# False discovery rate of the Benjamini–Hochberg sensor screen

## 1. Premises and conventions

A tool reports $m$ signals, and a screen decides for each one whether to flag it as faulty. A fixed set $\mathcal H$ of $m_0$ signals is healthy, and the other $m_1=m-m_0$ signals are faulty. The screen does not know $\mathcal H$. Its input is one p-value $p_j\in[0,1]$ per signal, a small value counting as evidence of a fault. Probabilities and expectations refer to repeated draws of the p-values with $\mathcal H$ held fixed.

**P1 (uniformity).** Each healthy p-value is continuous and uniform: $\Pr(p_i\le t)=t$ for $i\in\mathcal H$ and $0\le t\le 1$.

**P2 (independence).** The healthy p-values are mutually independent, and taken together they are independent of the vector of faulty p-values.

**P3 (fixed level).** A level $q$ with $0<q<1$ is chosen before the data are seen.

The faulty p-values may have any joint distribution, including any dependence among themselves. By P2, the joint law of all the p-values is a product of one factor for each healthy signal and one factor for the faulty group. Each healthy $p_i$ is therefore independent of the vector of the other $m-1$ p-values.

**The screen.** Sort the p-values as $p_{(1)}\le\dots\le p_{(m)}$ and define the thresholds

$$t_k=\frac{kq}{m},\qquad k=0,1,\dots,m.$$

Say that rank $k\ge1$ *passes* if $p_{(k)}\le t_k$. Let $R$ be the largest passing rank, with $R=0$ if no rank passes. The Benjamini–Hochberg screen flags the $R$ signals with the smallest p-values, that is, it rejects the hypothesis of health for each of them.

**The error measure.** Let $V$ be the number of healthy signals among those flagged. The false-discovery proportion and the false discovery rate are

$$\mathrm{FDP}=\frac{V}{\max(R,1)},\qquad \mathrm{FDR}=\mathrm E[\mathrm{FDP}].\tag{1}$$

With this convention, a screen that flags nothing has $\mathrm{FDP}=0$.

> **Predict.** Take $m=2$, with both p-values strictly between $q/2$ and $q$. How many signals are flagged?

Both are flagged. Rank 1 fails its threshold $q/2$, but rank 2 passes its threshold $q$, and the rule takes the largest passing rank. A failure at a lower rank does not stop the search.

## 2. Replace sorting by counting

The rank of one signal depends on all the others, whereas a count is a sum with one term per signal. To separate the signals, define

$$N(t)=\sum_{j=1}^m\mathbf 1\{p_j\le t\},$$

where $\mathbf 1\{\cdot\}$ equals 1 if the statement in braces is true and 0 otherwise. The function $N(t)$ is nondecreasing in $t$.

The $k$th smallest p-value lies at or below $t_k$ when at least $k$ p-values do, and conversely. Passing at rank $k$ is thus equivalent to $N(t_k)\ge k$. Since $N(t_0)\ge0$ holds for any data, the case of no flags is included in

$$R=\max\{k\in\{0,\dots,m\}:N(t_k)\ge k\}.$$

Written out, the statement $R=k$ is equivalent to

$$N(t_k)\ge k\quad\text{and}\quad N(t_l)<l\ \text{ for every } l \text{ with } k<l\le m.\tag{2}$$

Condition (2) involves the counts at $t_k$ and at the higher thresholds, and no count at a lower threshold.

> **Predict.** By definition $N(t_R)\ge R$. Can $N(t_R)$ be strictly larger than $R$? Suppose that it is, and test the rank $n=N(t_R)$.

If $n>R$, then $t_n>t_R$, and monotonicity gives $N(t_n)\ge N(t_R)=n$. Rank $n$, which is at most $m$, would pass. This contradicts the choice of $R$ as the largest passing rank, so

$$N(t_R)=R.\tag{3}$$

The number of p-values at or below $t_R$ is therefore $R$, and these are the $R$ smallest. Consequently

$$\text{signal } j \text{ is flagged}\iff p_j\le t_R.\tag{4}$$

Equal p-values fall on the same side of $t_R$. Ties among the faulty signals therefore need no separate rule.

## 3. Split the proportion into single-signal terms

By (4), the number of false flags is

$$V=\sum_{i\in\mathcal H}\mathbf 1\{p_i\le t_R\}.$$

In the ratio (1), both the threshold $t_R$ and the denominator are random. Both become constants once the value of $R$ is specified.

> **Predict.** How can the FDP be written as a sum in which every denominator is a fixed number?

Split according to the value of $R$. The events $R=0,1,\dots,m$ are disjoint and cover all outcomes, and $R=0$ contributes nothing. On the event $R=k\ge1$, the threshold is $t_k$ and the denominator is $k$. Hence

$$\mathrm{FDP}=\sum_{i\in\mathcal H}\sum_{k=1}^m\frac1k\,\mathbf 1\{p_i\le t_k,\ R=k\}.$$

The sums are finite, and the expectation of an indicator is the probability of its event. Linearity of expectation gives

$$\mathrm{FDR}=\sum_{i\in\mathcal H}\sum_{k=1}^m\frac1k\,\Pr(p_i\le t_k,\ R=k).\tag{5}$$

Neither P1 nor P2 has been used so far.

> **Predict.** Does P2 allow the probability in (5) to be replaced by $\Pr(p_i\le t_k)\Pr(R=k)$?

It does not, because $R$ is computed from all the p-values, including $p_i$. For a counterexample take a single healthy signal, $m=m_0=1$. The events $p_1\le q$ and $R=1$ are then the same event. Their joint probability is $q$, while the product of their probabilities is $q^2$. To apply P2, we need a substitute for $R$ that does not involve $p_i$.

## 4. Set one p-value to zero

Fix a signal $i$. Replace its p-value by 0, leave the others unchanged, and run the same screen with the same $m$ and $q$. The counting function of the modified list is

$$N^{(i)}(t)=1+\sum_{j\ne i}\mathbf 1\{p_j\le t\},\qquad t\ge0,$$

and its number of flags is

$$R^{(i)}=\max\{k\in\{0,\dots,m\}:N^{(i)}(t_k)\ge k\}.$$

Two properties follow from this definition. First, $R^{(i)}$ is a function of the other $m-1$ p-values, so for a healthy signal it is independent of $p_i$ by P2. Second, $N^{(i)}(t_1)\ge1$, so rank 1 passes in the modified list and $R^{(i)}$ takes its values in $\{1,\dots,m\}$. Therefore

$$\sum_{k=1}^m\Pr\bigl(R^{(i)}=k\bigr)=1.\tag{6}$$

> **Predict.** Suppose that $p_i\le t_k$. At which thresholds must $N$ and $N^{(i)}$ agree? Is that enough to decide whether $R=k$?

For every $l\ge k$ we have $p_i\le t_k\le t_l$. Signal $i$ then contributes 1 to $N(t_l)$, just as the inserted zero contributes 1 to $N^{(i)}(t_l)$. The other signals contribute equally to both counts. Thus

$$N(t_l)=N^{(i)}(t_l)\qquad\text{for } l=k,\dots,m.$$

These are all the counts that appear in condition (2). So, when $p_i\le t_k$, the original list satisfies (2) if the modified list does, and the modified list satisfies it if the original does. This proves the following equality of events.

**Lemma.** For each signal $i$ and each $k=1,\dots,m$,

$$\{p_i\le t_k,\ R=k\}=\{p_i\le t_k,\ R^{(i)}=k\}.\tag{7}$$

The lemma holds for every list of p-values, since its proof uses counting and no probability. By (4), the union over $k$ of the left-hand events is the event that signal $i$ is flagged. That event is therefore equivalent to $p_i\le t_{R^{(i)}}$, and when it occurs, $R=R^{(i)}$. Each signal is in effect compared with a threshold that the other signals have set.

## 5. Take the expectation

Let $i$ be healthy. Apply the lemma, then the independence of $p_i$ and $R^{(i)}$, and then P1:

$$\begin{aligned}\Pr(p_i\le t_k,\ R=k)&=\Pr\bigl(p_i\le t_k,\ R^{(i)}=k\bigr)\\&=\Pr(p_i\le t_k)\,\Pr\bigl(R^{(i)}=k\bigr)\\&=\frac{kq}{m}\,\Pr\bigl(R^{(i)}=k\bigr).\end{aligned}\tag{8}$$

The last step is allowed because P3 makes $t_k$ a fixed number with $0<t_k\le q<1$.

> **Predict.** The distribution of $R^{(i)}$ depends on the faulty signals, about which nothing has been assumed. Insert (8) into (5). Do you need that distribution?

You do not. The factor $k$ in the threshold cancels the weight $1/k$, and the probabilities that remain add up to 1 by (6):

$$\sum_{k=1}^m\frac1k\,\frac{kq}{m}\,\Pr\bigl(R^{(i)}=k\bigr)=\frac qm\sum_{k=1}^m\Pr\bigl(R^{(i)}=k\bigr)=\frac qm.$$

Every healthy signal contributes $q/m$, and the outer sum in (5) has $m_0$ terms.

**Result.** Under P1, P2 and P3, with the convention (1), and for any joint distribution of the faulty p-values,

$$\boxed{\mathrm{FDR}=\frac{m_0}{m}\,q.}\tag{9}$$

For $m_0=0$ the sum is empty and both sides vanish. Since $m_0\le m$, the bound $\mathrm{FDR}\le q$ follows without any knowledge of which signals are healthy, or how many.

## 6. Check with two signals

For $m=2$ the thresholds are $q/2$ and $q$, and the cases can be listed directly.

**Both healthy.** Two flags occur when both p-values are at most $q$, which has probability $q^2$. A single flag occurs when one p-value is at most $q/2$ and the other exceeds $q$, which has probability $2(q/2)(1-q)$. In either case $\mathrm{FDP}=1$, so

$$\mathrm{FDR}=q^2+q(1-q)=q,$$

in agreement with (9).

**One healthy, one faulty.** Let $p_1$ be healthy, and hold the faulty p-value at a value $y$.

> **Predict.** A small $y$ makes a false flag more likely. Does it raise the FDR?

If $y>q$, rank 2 fails. The healthy signal is flagged when $p_1\le q/2$, and then it is the sole flag, so the expected proportion is $(q/2)\cdot1$. If $y\le q$, the healthy signal is flagged when $p_1\le q$, and then it is one of two flags, so the expected proportion is $q\cdot\tfrac12$. The probability of the false flag doubles while its weight halves. Both cases give $q/2$, as (9) requires.

**Uniform but dependent.**

> **Predict.** Would P1 and P3 give $\mathrm{FDR}\le q$ without P2?

They would not. Take two healthy signals and $q\le2/3$. Let $p_1$ be uniform, and construct $p_2$ by exchanging the two end intervals of width $q/2$:

$$p_2=\begin{cases}p_1+1-q/2,&p_1\le q/2,\\ p_1,&q/2<p_1\le1-q/2,\\ p_1-1+q/2,&p_1>1-q/2.\end{cases}$$

The exchange preserves lengths, so $p_2$ is uniform too. Rank 1 passes when $p_1\le q/2$, and also when $p_1>1-q/2$, since then $p_2\le q/2$. Rank 2 passes when $q/2<p_1\le q$, since then $p_2=p_1$. In the remaining range both p-values exceed $q$ and nothing is flagged. The three flagging intervals are disjoint, each has length $q/2$, and $\mathrm{FDP}=1$ on each. Hence $\mathrm{FDR}=3q/2$, which exceeds $q$.

## 7. Two consequences

> **Predict.** If every signal is healthy, what is the probability that the screen raises any flag?

With $m_0=m$, every flag is false. The FDP is then 1 when $R\ge1$ and 0 otherwise, so its mean is $\Pr(R\ge1)$. Equation (9) gives

$$\Pr(R\ge1)=q,\qquad\Pr(R=0)=1-q\qquad(m_0=m),\tag{10}$$

whatever the number of signals.

The mean number of false flags follows from the argument of Sections 3 to 5 with the weight $1/k$ left out. Summing (8) over $k$ and over the healthy signals gives

$$\mathrm E[V]=\frac qm\sum_{i\in\mathcal H}\mathrm E\bigl[R^{(i)}\bigr].\tag{11}$$

Lowering a faulty p-value cannot decrease any count $N^{(i)}(t_k)$, and so cannot decrease $R^{(i)}$. Stronger evidence on the faulty signals can thus raise the mean number of false flags, as it did in the two-signal check, while the mean proportion stays at $m_0q/m$.

## 8. The distribution behind the mean

Equation (9) fixes the mean of the FDP. Its whole distribution follows if we add a premise about the faults.

**P4 (conspicuous faults).** There is at least one faulty signal, and every faulty p-value is at most $t_1=q/m$.

Under P4, rank $m_1$ passes and all the faulty signals are flagged. Therefore $R=m_1+V$ and $\mathrm{FDP}=V/(m_1+V)$.

Fix $v$ between 0 and $m_0$, and write $\tau_v=(m_1+v)q/m$ and $n=m_0-v$. By (2) and (3), the event $V=v$ is equivalent to two conditions holding together:

1. Of the healthy p-values, $v$ lie at or below $\tau_v$ and the other $n$ lie above it.
2. For each $j=1,\dots,n$, fewer than $j$ of those other $n$ values lie at or below $\tau_v+jq/m$.

By P1 and P2, the first condition has the binomial probability

$$\binom{m_0}{v}\tau_v^{\,v}(1-\tau_v)^{n}.$$

> **Predict.** Rescale the $n$ values above $\tau_v$ to the unit interval. Which earlier result gives the probability of the second condition?

Equation (10) gives it. Given which $n$ values lie above $\tau_v$, they are independent and uniform on $(\tau_v,1]$, so the variables $u=(p-\tau_v)/(1-\tau_v)$ are independent and uniform on $(0,1]$. For $n\ge1$, the thresholds in the second condition become $jq'/n$, with

$$q'=\frac{nq}{m(1-\tau_v)}=\frac{q-\tau_v}{1-\tau_v}.$$

The last equality uses $\tau_v+nq/m=q$, and it shows that $0<q'<1$. The second condition now says that a screen of $n$ healthy signals at level $q'$ flags nothing. By (10), its conditional probability is

$$1-q'=\frac{1-q}{1-\tau_v}.$$

For $n=0$ the second condition is empty and $\tau_v=q$, so this expression correctly equals 1. Multiplying the two probabilities gives, under P1 to P4,

$$\Pr(V=v)=(1-q)\binom{m_0}{v}\tau_v^{\,v}(1-\tau_v)^{m_0-v-1}.\tag{12}$$

## 9. Illustration: an implanter after a source change

A model ion implanter reports $m$ = 120 signals after a source change, and they are screened at $q$ = 0.02. Assume that the change has made $m_1$ = 12 signals faulty, that these satisfy P4, and that the remaining $m_0$ = 108 signals satisfy P1 and P2. The results below belong to this assumed model. The thresholds rise in steps of $q/m$ = 0.000167.

In one made-up reading, the faulty signals occupy the first 12 ranks, and the next three ranks are as follows.

| Rank $k$ | $p_{(k)}$ | Threshold $t_k$ |
|---|---|---|
| 13 | 0.0022 | 0.002167 |
| 14 | 0.0023 | 0.002333 |
| 15 | 0.03 | 0.002500 |

> **Predict.** How many signals are flagged in this reading? What is its FDP, and what is the mean FDP over repeated readings?

Rank 13 fails and rank 14 passes. The p-value at rank 15 exceeds $q$, the largest threshold, so that rank and all higher ranks fail. Hence $R$ = 14, of which $V$ = 2 are healthy, and this reading has an FDP of 0.143. The mean over repeated readings is given by (9):

**FDR $=m_0q/m$ = 0.0180, or 1.8 percent.**

Equation (12) shows how the possible outcomes make up this mean.

| False flags $v$ | $\Pr(V=v)$ | FDP $=v/(m_1+v)$ | Contribution to the FDR |
|---|---|---|---|
| 0 | 0.79103 | 0 | 0 |
| 1 | 0.18222 | 0.0769 | 0.01402 |
| 2 | 0.02412 | 0.1429 | 0.00345 |
| 3 | 0.00241 | 0.2000 | 0.00048 |
| 4 or more | 0.00022 | at least 0.2500 | 0.00006 |

Summed over all $v$, the contributions give 0.01800, in agreement with (9).

The same distribution gives $\mathrm E[V]$ = 0.239. Setting one healthy p-value to zero produces a list with $m_1+1$ conspicuous faults and $m_0-1$ healthy signals, for which (12) gives $\mathrm E[R^{(i)}]$ = 13.25. Equation (11) then returns the same mean of 0.239 false flags. The ratio of means $\mathrm E[V]/\mathrm E[R]$ is 0.0195, which is larger than the mean of the ratio, the FDR.

> **Predict.** The FDR is below $q$. How often does the FDP of a single screen exceed $q$?

A single false flag already gives a proportion of 0.0769, which is above $q$, and further false flags raise it. In this model the FDP therefore exceeds $q$ whenever $V\ge1$, which happens with probability 0.209. With the remaining probability 0.791 the FDP is zero, and the average over all outcomes is 0.0180.

How does the chance of at least one false flag compare with the FDR when the number of faults changes? The plot shows $\Pr(V\ge1)$ from (12) and the FDR from (9) against $m_1$, with $m$ = 120 and $q$ = 0.02 held fixed and P1 to P4 assumed. The FDR stays below $q$ and falls as $m_1$ grows, whereas $\Pr(V\ge1)$ climbs to 0.46 when half the signals are faulty and comes back down to $q$ only when a single healthy signal is left.

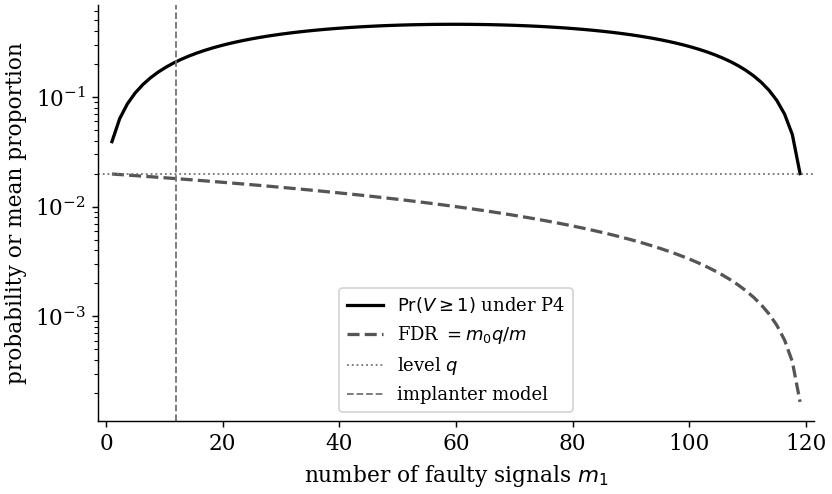

